# Which ensembles give the same density matrix, and can each be prepared by measuring the other half of an entangled pair?

I am modelling a $^{87}$Rb atom that has emitted one photon, so that its ground-state sublevel is entangled with the polarisation of the photon. Tracing out the photon leaves a density matrix $\rho$, which I can write as a mixture of pure states in more than one way.

How are all these mixtures related? Can I produce any one of them by measuring the photon, without touching the atom? And what happens if the mixture has three members, when the polarisation space has two dimensions?

## Answer

The mixtures are related by unitary matrices, and each can be produced by a measurement on the photon, provided the joint state of atom and photon is pure and generalised measurements are admitted. This is the Hughston–Jozsa–Wootters theorem. Problems 1 to 4 prove it, Problem 5 draws a bound from it, and Problems 6 to 9 apply it to a model of your atom.

### Conventions

The system $A$ and every ancilla have Hilbert spaces of finite dimension. The state of $A$ has rank $r$ and the spectral decomposition

$$\rho=\sum_{k=1}^{r}\lambda_k|e_k\rangle\langle e_k|,\qquad \lambda_k>0,\qquad \sum_k\lambda_k=1 .$$

The orthonormal vectors $|e_k\rangle$ are fixed once and for all, with any choice allowed in a degenerate eigenspace. Their span is the *support* of $\rho$, and $\rho^{-1}$ denotes the inverse on the support.

An *ensemble* for $\rho$ is a finite list of unit vectors $|\psi_i\rangle$, not necessarily orthogonal, with probabilities $p_i$ such that

$$\rho=\sum_{i=1}^n|\tilde\psi_i\rangle\langle\tilde\psi_i|,\qquad |\tilde\psi_i\rangle=\sqrt{p_i}\,|\psi_i\rangle .$$

A tilde marks such a weighted vector. *Padding* means appending zero vectors to the list, which leaves the sum unchanged.

An *isometry* is a linear map $W$ with $W^\dagger W=\mathbb 1$. A *purification* of $\rho$ is a unit vector $|\Psi\rangle$ of $A$ and an ancilla $B$ with $\mathrm{Tr}_B|\Psi\rangle\langle\Psi|=\rho$.

A *measurement* on $B$ is a set of positive operators $E_i$ with $\sum_iE_i=\mathbb 1$, also called a POVM. It is *projective* if the $E_i$ are mutually orthogonal projectors. By the measurement postulate, outcome $i$ is associated with the positive operator

$$\omega_i=\mathrm{Tr}_B\big[(\mathbb 1\otimes E_i)|\Psi\rangle\langle\Psi|\big] \tag{1}$$

on $A$. The outcome has probability $\mathrm{Tr}\,\omega_i$ and leaves $A$ in the state $\omega_i/\mathrm{Tr}\,\omega_i$. For $E_i=|\mu_i\rangle\langle\mu_i|$, equation (1) becomes $\omega_i=|v_i\rangle\langle v_i|$ with $|v_i\rangle=(\mathbb 1\otimes\langle\mu_i|)|\Psi\rangle$. A measurement *steers* an ensemble if $\omega_i=|\tilde\psi_i\rangle\langle\tilde\psi_i|$ for every member and any further outcome has probability zero.

### Problem 1. All ensembles of one density matrix

Show that $n$ weighted vectors form an ensemble for $\rho$ if and only if

$$|\tilde\psi_i\rangle=\sum_{k=1}^r M_{ik}\sqrt{\lambda_k}\,|e_k\rangle \tag{2}$$

with an $n\times r$ matrix $M$ that satisfies $M^\dagger M=\mathbb 1_r$.

**Solution.** Suppose the vectors form an ensemble for $\rho$. For any $|v\rangle$ orthogonal to the support,

$$0=\langle v|\rho|v\rangle=\sum_i|\langle v|\tilde\psi_i\rangle|^2 ,$$

so each term vanishes. Every member therefore lies in the support and has an expansion (2), with

$$M_{ik}=\frac{\langle e_k|\tilde\psi_i\rangle}{\sqrt{\lambda_k}} . \tag{3}$$

The columns of this matrix are orthonormal, because

$$(M^\dagger M)_{lk}=\sum_i\frac{\langle e_k|\tilde\psi_i\rangle\langle\tilde\psi_i|e_l\rangle}{\sqrt{\lambda_k\lambda_l}}=\frac{\langle e_k|\rho|e_l\rangle}{\sqrt{\lambda_k\lambda_l}}=\delta_{kl} .$$

Conversely, if (2) holds with $M^\dagger M=\mathbb 1_r$, then

$$\sum_i|\tilde\psi_i\rangle\langle\tilde\psi_i|=\sum_{k,l}\sqrt{\lambda_k\lambda_l}\,(M^\dagger M)_{lk}\,|e_k\rangle\langle e_l|=\rho .$$

Since $r$ orthonormal columns need at least $r$ rows, an ensemble has at least $r$ members.

### Problem 2. Unitary freedom of ensembles

Pad two ensembles $\{p_i,|\psi_i\rangle\}$ and $\{q_j,|\phi_j\rangle\}$ to a common length $N$. Show that they have the same density matrix if and only if

$$\sqrt{p_i}\,|\psi_i\rangle=\sum_{j=1}^N U_{ij}\sqrt{q_j}\,|\phi_j\rangle \tag{4}$$

for some $N\times N$ unitary matrix $U$. When is $U$ unique?

**Solution.** If (4) holds, unitarity gives $\sum_iU_{ij}U_{il}^*=\delta_{jl}$, and hence

$$\sum_i|\tilde\psi_i\rangle\langle\tilde\psi_i|=\sum_{j,l}\Big(\sum_iU_{ij}U_{il}^*\Big)|\tilde\phi_j\rangle\langle\tilde\phi_l|=\sum_j|\tilde\phi_j\rangle\langle\tilde\phi_j| .$$

Now suppose both ensembles give $\rho$. Problem 1 supplies two $N\times r$ matrices with orthonormal columns, $M$ for the $|\tilde\psi_i\rangle$ and $L$ for the $|\tilde\phi_j\rangle$. Comparing the coefficients of each $|e_k\rangle$ shows that (4) is equivalent to $M=UL$.

By the Gram–Schmidt procedure, append $N-r$ columns to each matrix to obtain unitary matrices $\hat M$ and $\hat L$. Then

$$U=\hat M\hat L^\dagger \tag{5}$$

is unitary and obeys $U\hat L=\hat M$. The first $r$ columns of this equation read $UL=M$, as required.

For $N=r$ the matrix $L$ is invertible, so $U=ML^\dagger$ is unique. For $N>r$, multiplying an appended column of $\hat M$ by a phase factor changes $U$ and preserves $UL=M$, so $U$ is not unique.

The matrix $U$ acts on the labels of the members, and its size is unrelated to $\dim A$ except through $N\ge r$. Changing the phase of $|\psi_i\rangle$ multiplies row $i$ of $U$ by the same phase factor, and a change in $|\phi_j\rangle$ is absorbed in column $j$. The criterion is thus independent of the phases chosen for the kets.

### Problem 3. Freedom of purifications

Let $|\Psi\rangle$ purify $\rho$ with ancilla $B$, and let $C$ be an ancilla with $\dim C\ge\dim B$. Show that $|\Psi'\rangle$ purifies $\rho$ with ancilla $C$ if and only if

$$|\Psi'\rangle=(\mathbb 1\otimes W)|\Psi\rangle \tag{6}$$

for an isometry $W$ from $B$ to $C$.

**Solution.** Extend the $|e_k\rangle$ to an orthonormal basis of $A$ and expand $|\Psi\rangle=\sum_k|e_k\rangle|\beta_k\rangle$, with unnormalised vectors $|\beta_k\rangle$ in $B$. The partial trace is

$$\mathrm{Tr}_B|\Psi\rangle\langle\Psi|=\sum_{k,l}\langle\beta_l|\beta_k\rangle\,|e_k\rangle\langle e_l| .$$

This equals $\rho$ if and only if $\langle\beta_l|\beta_k\rangle=\lambda_k\delta_{kl}$ for $k,l\le r$ and $|\beta_k\rangle=0$ for $k>r$. With $|b_k\rangle=|\beta_k\rangle/\sqrt{\lambda_k}$, the purifications are therefore the vectors

$$|\Psi\rangle=\sum_{k=1}^r\sqrt{\lambda_k}\,|e_k\rangle|b_k\rangle,\qquad\langle b_k|b_l\rangle=\delta_{kl} . \tag{7}$$

This is the Schmidt form, and it requires $\dim B\ge r$.

A second purification has the same form, with the same $|e_k\rangle$ and with orthonormal vectors $|c_k\rangle$ in $C$. Extend the $|b_k\rangle$ to an orthonormal basis of $B$, and extend the $|c_k\rangle$ to an orthonormal set of the same size, which is possible because $\dim C\ge\dim B$. Then

$$W=\sum_{k=1}^{\dim B}|c_k\rangle\langle b_k|$$

satisfies $W^\dagger W=\mathbb 1$ and (6). Conversely, an isometry maps the $|b_k\rangle$ to orthonormal vectors, so (6) again has the form (7) and purifies $\rho$.

The isometry runs from the smaller ancilla to the larger one. If the dimensions are equal, it is unitary.

### Problem 4. Steering a chosen ensemble

Fix a purification $|\Psi\rangle$ and an ensemble for $\rho$ with $n$ nonzero members.

(a) Construct a measurement on $B$ that steers the ensemble.

(b) Show that a projective measurement on $B$ can do so, with a separate outcome for each member, if and only if $n\le\dim B$.

(c) For $n>\dim B$, obtain the ensemble from an isometry followed by a projective measurement.

**Solution.** (a) Take $M$ from (3) and the $|b_k\rangle$ from (7), and define

$$|\mu_i\rangle=\sum_{k=1}^rM_{ik}^*\,|b_k\rangle,\qquad E_i=|\mu_i\rangle\langle\mu_i| . \tag{8}$$

The bra $\langle\mu_i|$ carries the coefficients $M_{ik}$ without conjugation, so by (2)

$$(\mathbb 1\otimes\langle\mu_i|)|\Psi\rangle=\sum_kM_{ik}\sqrt{\lambda_k}\,|e_k\rangle=|\tilde\psi_i\rangle .$$

Outcome $i$ thus occurs with probability $p_i$ and leaves $A$ in $|\psi_i\rangle$. The operators add up to

$$\sum_{i=1}^nE_i=\sum_{k,l}(M^\dagger M)_{kl}\,|b_k\rangle\langle b_l|=\sum_{k=1}^r|b_k\rangle\langle b_k|\equiv P .$$

Since $P$ is a projector, $E_0=\mathbb 1-P$ is positive and completes the measurement. The extra outcome has probability zero, because $(\mathbb 1\otimes P)|\Psi\rangle=|\Psi\rangle$.

(b) Each member needs a nonzero projector, and at most $\dim B$ nonzero projectors on $B$ can be mutually orthogonal. Hence $n\le\dim B$ is necessary.

If $n\le\dim B$, complete $M$ to an $n\times n$ unitary $\hat M$ and extend the $|b_k\rangle$ to $n$ orthonormal vectors. The vectors $\sum_{k=1}^n\hat M_{ik}^*|b_k\rangle$ are orthonormal, because the rows of $\hat M$ are. The added $|b_k\rangle$ do not occur in (7), so these vectors give the same $|\tilde\psi_i\rangle$ as those in (8). Their projectors, together with the projector on the rest of $B$, form the required measurement.

(c) Let $C$ have dimension $n$ and an orthonormal basis $|i\rangle$. The vector

$$|\Psi'\rangle=\sum_{i=1}^n|\tilde\psi_i\rangle|i\rangle$$

has the partial trace $\sum_i|\tilde\psi_i\rangle\langle\tilde\psi_i|=\rho$. By Problem 3 it is reached from $|\Psi\rangle$ by an isometry from $B$ to $C$. Measuring $C$ in the basis $|i\rangle$ then steers the ensemble.

> **Theorem (Hughston–Jozsa–Wootters).** In finite dimensions, two finite pure-state ensembles have the same density matrix if and only if, after padding, their weighted vectors are related by a unitary matrix as in (4). Any two purifications of that density matrix are related by an isometry from the smaller ancilla to the larger. From any one purification, every such ensemble is steered by a POVM on the ancilla alone.

Summing (1) over the outcomes of any measurement gives

$$\sum_i\omega_i=\rho . \tag{9}$$

The choice of measurement on $B$ therefore has no effect on the statistics of $A$ as long as the outcome is unknown.

### Problem 5. The best chance of preparing one state

What is the largest probability with which a measurement on $B$ can leave $A$ in a given pure state $|\psi\rangle$?

**Solution.** Merge all outcomes that give $|\psi\rangle$ into one by adding their operators $E_i$, so that $\omega_1=p\,|\psi\rangle\langle\psi|$, and suppose $p>0$. By (9), the operator $\rho-\omega_1$ is positive. Its weighted eigenvectors, together with $\sqrt p\,|\psi\rangle$ as first member, form an ensemble for $\rho$.

Problem 1 then shows that $|\psi\rangle$ must lie in the support, and (3) gives

$$(MM^\dagger)_{11}=\sum_k\frac{p\,|\langle e_k|\psi\rangle|^2}{\lambda_k}=p\,\langle\psi|\rho^{-1}|\psi\rangle .$$

Because $M^\dagger M=\mathbb 1_r$, the Hermitian matrix $MM^\dagger$ equals its own square. It is a projector, so its diagonal entries cannot exceed 1. For a state in the support this means

$$p\le p_{\max}=\frac1{\langle\psi|\rho^{-1}|\psi\rangle} . \tag{10}$$

At $p=p_{\max}$, the row $M_{1k}=\sqrt{p_{\max}}\,\langle e_k|\psi\rangle/\sqrt{\lambda_k}$ is a unit vector and can be completed to an $r\times r$ unitary matrix. That matrix defines an ensemble with $r\le\dim B$ members. By Problem 4(b), a projective measurement attains the bound.

### Problem 6. The atom and its photon

Model the $^{87}$Rb atom by the following assumed level scheme, on which all results from here on rest.

- The atom starts in an excited level with assumed angular momentum $F'=1$, in the assumed sublevel $m'=1$ along $z$.
- It decays by an electric-dipole transition to a ground level with assumed angular momentum $F=2$, whose sublevels are degenerate.
- Recoil is left out, and the optics and detectors are lossless.
- We keep the runs in which one photon of this transition is emitted along $+z$, into a mode whose spatial and temporal shape is the same for both polarisations.

Find the joint state, and the ensembles steered by a circular and by a linear polarisation analyser.

**Solution.** By the Wigner–Eckart theorem, the amplitude for reaching sublevel $m$ through the spherical dipole component $q=m'-m$ is proportional to the Clebsch–Gordan coefficient $\langle F,m;1,q|F',m'\rangle$. The component $q=0$ is a dipole along $z$, which does not radiate along $z$. The components $q=\pm1$ couple with equal strength to the circular polarisations $|\sigma_\pm\rangle$, defined as carrying angular momentum $\pm\hbar$ along $z$. In the Condon–Shortley convention,

$$\langle2,0;1,1|1,1\rangle=\sqrt{\tfrac1{10}},\qquad\langle2,2;1,-1|1,1\rangle=\sqrt{\tfrac35} .$$

Write $|e_1\rangle=|m=0\rangle$ and $|e_2\rangle=|m=2\rangle$, and absorb any remaining phases into $|\sigma_\pm\rangle$. Normalising over the kept runs gives

$$|\Psi\rangle=\sqrt{\lambda_1}\,|e_1\rangle|\sigma_+\rangle+\sqrt{\lambda_2}\,|e_2\rangle|\sigma_-\rangle,\qquad\lambda_1=\tfrac17,\quad\lambda_2=\tfrac67 . \tag{11}$$

This has the form (7), with $r=\dim B=2$, $|b_1\rangle=|\sigma_+\rangle$ and $|b_2\rangle=|\sigma_-\rangle$.

The circular analyser measures in the basis $|\sigma_\pm\rangle$. It steers the eigenvectors $|e_1\rangle$ and $|e_2\rangle$, with probabilities $\lambda_1$ and $\lambda_2$.

For the linear analyser, define the two orthogonal linear polarisations as $|H\rangle=(|\sigma_+\rangle+|\sigma_-\rangle)/\sqrt2$ and $|V\rangle=(|\sigma_+\rangle-|\sigma_-\rangle)/\sqrt2$. Projecting (11) on them gives

$$|\tilde\phi_{H,V}\rangle=\frac{\sqrt{\lambda_1}\,|e_1\rangle\pm\sqrt{\lambda_2}\,|e_2\rangle}{\sqrt2},\qquad L=\frac1{\sqrt2}\begin{pmatrix}1&1\\1&-1\end{pmatrix},$$

where $L$ is the matrix (3) of this ensemble. Each outcome has probability $1/2$. The normalised atomic states have the overlap $\langle\phi_H|\phi_V\rangle=\lambda_1-\lambda_2=-5/7$, so orthogonal photon states here steer nonorthogonal atomic states.

### Problem 7. Preparing a balanced superposition

Let $|\chi_\pm\rangle=(|e_1\rangle\pm|e_2\rangle)/\sqrt2$. Find the analyser that prepares $|\chi_+\rangle$ with the largest probability, and the unitary matrix that relates its ensemble to that of the linear analyser.

**Solution.** With $\lambda_1+\lambda_2=1$, equation (10) gives

$$p_{\max}=\frac{2}{1/\lambda_1+1/\lambda_2}=2\lambda_1\lambda_2 ,$$

which is 0.245. By (3), the first row of $M$ is $(\sqrt{\lambda_2},\sqrt{\lambda_1})$, and a unitary completion is

$$M=\begin{pmatrix}\sqrt{\lambda_2}&\sqrt{\lambda_1}\\\sqrt{\lambda_1}&-\sqrt{\lambda_2}\end{pmatrix}.$$

According to (8), the analyser must separate the orthogonal elliptical polarisations

$$|\mu_1\rangle=\sqrt{\lambda_2}\,|\sigma_+\rangle+\sqrt{\lambda_1}\,|\sigma_-\rangle,\qquad|\mu_2\rangle=\sqrt{\lambda_1}\,|\sigma_+\rangle-\sqrt{\lambda_2}\,|\sigma_-\rangle .$$

The first outcome gives $|\tilde\psi_1\rangle=\sqrt{2\lambda_1\lambda_2}\,|\chi_+\rangle$. The second gives $|\tilde\psi_2\rangle=\lambda_1|e_1\rangle-\lambda_2|e_2\rangle$, with probability $\lambda_1^2+\lambda_2^2$, which is 0.755.

Here $N=r=2$, so the unitary matrix in (4) is unique:

$$U=ML^\dagger=\begin{pmatrix}\cos\gamma&\sin\gamma\\-\sin\gamma&\cos\gamma\end{pmatrix},\qquad\tan\gamma=\frac{\sqrt{\lambda_2}-\sqrt{\lambda_1}}{\sqrt{\lambda_2}+\sqrt{\lambda_1}} .$$

It is a rotation of the two weighted vectors through an angle $\gamma$ of 22.8 degrees.

### Problem 8. Three members from two polarisations

Steer the ensemble with members $|\chi_+\rangle$, $|\chi_-\rangle$ and $|e_2\rangle$, and relate it to the ensemble of the linear analyser. Show that no measurement on the photon has a larger total probability of preparing one of $|\chi_\pm\rangle$.

**Solution.** The projectors on $|\chi_+\rangle$ and $|\chi_-\rangle$ add up to the identity on the support, so

$$\rho=\lambda_1|\chi_+\rangle\langle\chi_+|+\lambda_1|\chi_-\rangle\langle\chi_-|+(\lambda_2-\lambda_1)|e_2\rangle\langle e_2| .$$

The three probabilities are $1/7$, $1/7$ and $5/7$. By Problem 4(b), no projective measurement on the polarisation space steers this ensemble.

Put $t=\sqrt{\lambda_1/\lambda_2}$ and $s=\sqrt{1-t^2}$. Equation (3) gives the first two columns of the following unitary matrix, and the third is a completion:

$$\hat M=\begin{pmatrix}1/\sqrt2&t/\sqrt2&s/\sqrt2\\1/\sqrt2&-t/\sqrt2&-s/\sqrt2\\0&s&-t\end{pmatrix}.$$

The measurement vectors (8) are

$$|\mu_{1,2}\rangle=\frac{|\sigma_+\rangle\pm t\,|\sigma_-\rangle}{\sqrt2},\qquad|\mu_3\rangle=s\,|\sigma_-\rangle .$$

In $\sum_i|\mu_i\rangle\langle\mu_i|$ the cross terms cancel, and $t^2+s^2=1$ makes the sum equal to the identity.

The isometry of Problem 4(c) is a polarisation-dependent beam splitter with a transmitted path $T$ and a reflected path $R$:

$$W|\sigma_+\rangle=|\sigma_+,T\rangle,\qquad W|\sigma_-\rangle=t\,|\sigma_-,T\rangle+s\,|\sigma_-,R\rangle .$$

It transmits $\sigma_+$ fully and transmits $\sigma_-$ with probability $t^2=1/6$. Place a linear analyser in path $T$ and a detector in path $R$. This is a projective measurement in a three-dimensional space, and it reproduces the POVM, since

$$\langle H,T|W=\langle\mu_1|,\qquad\langle V,T|W=\langle\mu_2|,\qquad\langle\sigma_-,R|W=\langle\mu_3| .$$

To compare ensembles, pad the linear one to $(|\tilde\phi_H\rangle,|\tilde\phi_V\rangle,0)$ and take for $\hat L$ the block-diagonal matrix with blocks $L$ and $1$. Equation (5) gives

$$U=\begin{pmatrix}(1+t)/2&(1-t)/2&s/\sqrt2\\(1-t)/2&(1+t)/2&-s/\sqrt2\\s/\sqrt2&-s/\sqrt2&-t\end{pmatrix},$$

where $t$ is 0.408 and $s$ is 0.913. Its first two rows produce $(\sqrt{\lambda_1}\,|e_1\rangle\pm t\sqrt{\lambda_2}\,|e_2\rangle)/\sqrt2=\sqrt{\lambda_1}\,|\chi_\pm\rangle$. Its last row produces $s\sqrt{\lambda_2}\,|e_2\rangle=\sqrt{\lambda_2-\lambda_1}\,|e_2\rangle$, in agreement with (4).

Finally, let any measurement prepare $|\chi_\pm\rangle$ with probabilities $P_\pm$. Take the expectation value of (9) in $|e_1\rangle$. All other outcomes contribute nonnegative terms, so

$$\lambda_1\ge\tfrac12(P_++P_-) .$$

The beam-splitter measurement attains this bound, with a total probability $2\lambda_1$ of 0.286. This exceeds the value 0.245 of Problem 7, because either of two states now counts as a success, and the outcome tells which one was prepared.

### Problem 9. What the atom shows

After each photon measurement, test the atom with the projector $|\chi_+\rangle\langle\chi_+|$. For each of the four analysers, find the probability $f_i$ of a positive result given photon outcome $i$, and its average over the outcomes.

**Solution.** The conditional probability is $f_i=|\langle\chi_+|\psi_i\rangle|^2$. It is $1/2$ for $|e_1\rangle$ and $|e_2\rangle$, it is 1 for $|\chi_+\rangle$, and it is 0 for $|\chi_-\rangle$. For the linear analyser and for the second elliptical outcome,

$$f_{H,V}=\tfrac12\pm\sqrt{\lambda_1\lambda_2},\qquad f_2=\frac{(\lambda_1-\lambda_2)^2}{2(\lambda_1^2+\lambda_2^2)} .$$

| Analyser | Outcome probabilities $p_i$ | Conditional probabilities $f_i$ | $\sum_ip_if_i$ |
|---|---|---|---|
| circular | 0.143, 0.857 | 1/2, 1/2 | 1/2 |
| linear | 1/2, 1/2 | 0.850, 0.150 | 1/2 |
| elliptical | 0.245, 0.755 | 1, 0.338 | 1/2 |
| beam splitter and linear | 0.143, 0.143, 0.714 | 1, 0, 1/2 | 1/2 |

Sorted by photon outcome, the atomic results distinguish the four ensembles. Without that sorting, every analyser gives the same value $\langle\chi_+|\rho|\chi_+\rangle=1/2$, as (9) requires.

The plot below shows $f_1$, $f_2$ and their average $p_1f_1+p_2f_2$ for the state (11), with an analyser that separates $|\mu_1\rangle=\cos\theta\,|\sigma_+\rangle+\sin\theta\,|\sigma_-\rangle$ from the orthogonal polarisation. This is the circular analyser at $\theta=0$, the elliptical one at 22.2 degrees, where $f_1$ reaches 1, and the linear one at 45 degrees. Both conditional probabilities change with $\theta$, while their average stays at $1/2$.

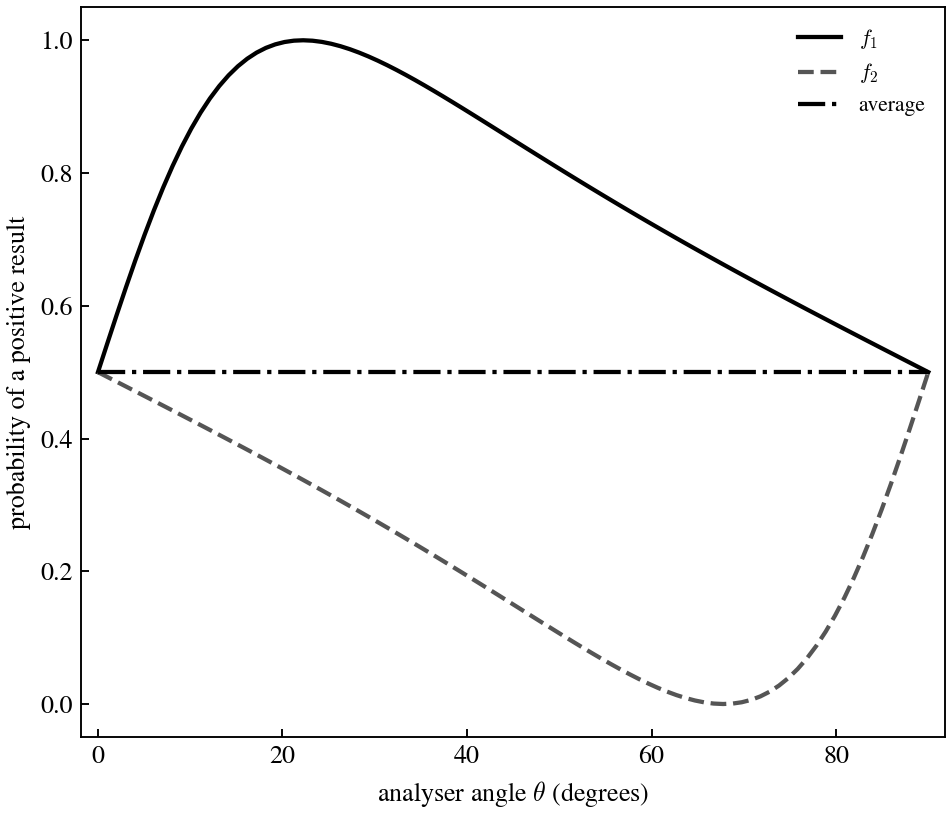

